Charged depth and threshold shift for a sharp hole-trap level, SiGe-channel model

Setup and conventions

I take a p-channel transistor with the gate negative under stress. Depth x runs from the channel interface (x = 0) to a metal gate (x = tox). The oxide has uniform permittivity ε = εr ε₀ and a uniform volume density N of hole traps. A trap is neutral when filled with an electron and carries +q when it has captured a hole. There is no other charge in the oxide.

F > 0 is the oxide field at the channel side during stress, pointing from channel to gate. At x = 0 the trap level lies Δ > 0 below the channel Fermi level E_F, and I take Δ as independent of F. All traps are in equilibrium with the channel, with a step occupation: a trap is charged if its level lies above E_F.

The threshold shift ΔVth is the change in gate voltage that restores the same channel charge and surface potential while the trapped charge stays in place. Positive trapped charge makes it negative, so I work with |ΔVth|.

My model stack has tox = 2 nm and is stressed at F = 0.7 V/nm. I assume εr = 4 and N = 10¹⁹ cm⁻³. The SiGe channel enters through an assumed Δ = 1.0 eV; a reference channel has a smaller assumed Δ = 0.8 eV. Everything else is the same in both, so the numbers below belong to this model.

WRONG ATTEMPT: the result of this section is false

(W1) The field raises the electron energy towards the negative gate, so the trap level relative to E_F is

E_T(x) − E_F = −Δ + qFx.

(W2) It crosses zero at x₁ = Δ/(qF). Traps between x₁ and tox are charged.

(W3) I weight each charge by its coordinate x:

|ΔVth| = (1/ε) ∫₀^tox ρ(x) x dx.

(W4) With ρ = qN between x₁ and tox, and zero elsewhere,

|ΔVth| = qN (tox² − x₁²)/(2ε).   [WRONG]

For the SiGe model this gives 44.3 mV.

The symptom

I divide the wrong shift by the trapped charge per area, qN(tox − x₁):

|ΔVth| / [qN(tox − x₁)] = (tox + x₁)/(2ε).

Now I lower F towards the onset, where x₁ → tox. The remaining charge sits against the gate, yet its effect per unit charge tends to tox/ε. That cannot be right. A charge sheet lying against the metal gate is compensated by an opposite charge on the metal right beside it. The field across the oxide stays as it was, and so does the gate voltage needed for a given channel charge. The effect per unit charge must tend to zero.

The opposite limit hides the mistake. For x₁ → 0 the whole oxide is charged, and a uniform charge has the same first moment about either face.

The faulty line

It is W3. The weight x is correct when x is counted from the gate. Here x is counted from the channel, so the distance from the gate is tox − x. W1 leaves out the field of the trapped charge, which acts beyond x₁ and raises the level further there (step 2 below). The crossing point and the charged region in W2 therefore stand.

Mended derivation

1. Weight. At readout the channel charge is restored, which fixes the channel-side oxide field at some value F_r. Gauss's law gives the field at depth x:

E(x) = F_r + (1/ε) ∫₀^x ρ(x′) dx′.

The potential drop from channel to gate is the integral of E over the oxide. Exchanging the order of integration gives

∫₀^tox E dx = F_r tox + (1/ε) ∫₀^tox ρ(x′)(tox − x′) dx′.

The second term is the extra drop caused by the trapped charge. The gate must be more negative by this amount:

ΔVth = −(1/ε) ∫₀^tox ρ(x)(tox − x) dx.

2. Charged region. Between the channel and x₁ there is no charge, so the stress field there is F and the level reaches E_F at

x₁ = Δ/(qF).

Beyond x₁ the field is F + qN(x − x₁)/ε, which is at least F. The level therefore keeps rising, and every trap from x₁ to the gate is charged. At a given channel-side field F, the trapped charge does not move x₁. If the gate voltage is held instead, F in these formulas is the channel-side field after charging.

3. Onset. Charge requires x₁ < tox, hence

F > F₀ = Δ/(q tox).

4. Shift. With ρ = qN from x₁ to tox,

|ΔVth| = (qN/ε) ∫ from x₁ to tox of (tox − x) dx

|ΔVth| = qN [tox − Δ/(qF)]²/(2ε) for F > F₀, and zero for F ≤ F₀.

The symptom is gone: the shift per trapped charge is now (tox − x₁)/(2ε), which vanishes as x₁ → tox. In terms of the onset field,

|ΔVth| = (qN tox²/(2ε)) (1 − F₀/F)²,

so the shift starts quadratically in F − F₀.

Step 4 is plotted here as |ΔVth| against F for the SiGe model (Δ = 1.0 eV) and the reference (Δ = 0.8 eV), with tox = 2 nm, εr = 4 and N = 10¹⁹ cm⁻³ held fixed; the wrong result W4 is added for SiGe, set to zero below onset. The correct curves leave zero with a horizontal tangent, the reference at 0.400 V/nm and SiGe at 0.500 V/nm, whereas W4 starts with a finite slope and stays above the correct SiGe curve.

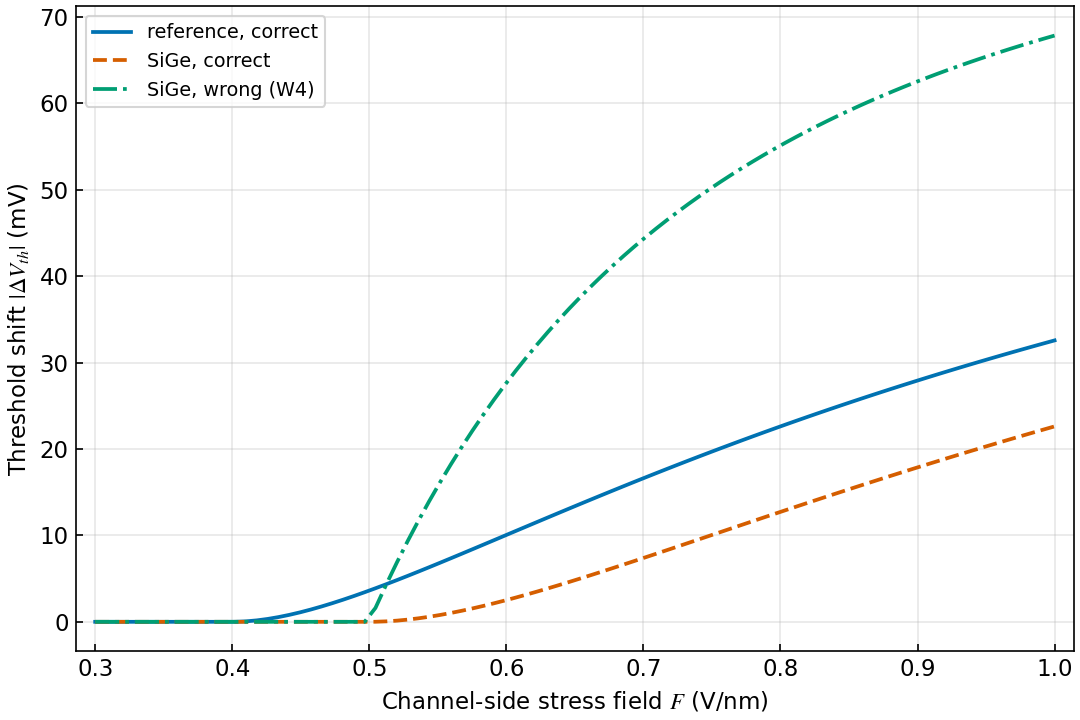

Size of the error

The wrong result exceeds the correct one by the factor

(tox + x₁)/(tox − x₁) = (F + F₀)/(F − F₀).

Its derivative with respect to F₀ is 2F/(F − F₀)², which is positive. At a fixed field above onset, a larger Δ therefore makes the relative error larger.

SiGe model, Δ = 1.0 eV:
  onset field F₀ = 0.500 V/nm
  charged from x₁ = 1.43 nm to the gate
  correct |ΔVth| = 7.39 mV
  wrong |ΔVth| = 44.3 mV
  wrong/correct = 6

Reference model, Δ = 0.8 eV:
  onset field F₀ = 0.400 V/nm
  charged from x₁ = 1.14 nm to the gate
  correct |ΔVth| = 16.6 mV
  wrong |ΔVth| = 60.9 mV
  wrong/correct = 3.67

In volts the excess is qN x₁(tox − x₁)/ε, which peaks at x₁ = tox/2. Both channels lie beyond that peak, so the excess is smaller for SiGe (36.9 mV) than for the reference (44.3 mV), although its relative error is larger.

The slip also distorts the comparison between the channels. The correct shift falls by 55.6 % on going from the reference to the SiGe model; the wrong weight gives a fall of 27.3 %. Raising Δ removes charge from the channel side of the charged region first. That is the charge with the largest true weight there, and W3 gives it the smallest. The wrong line thus understates the percentage reduction from the larger Δ.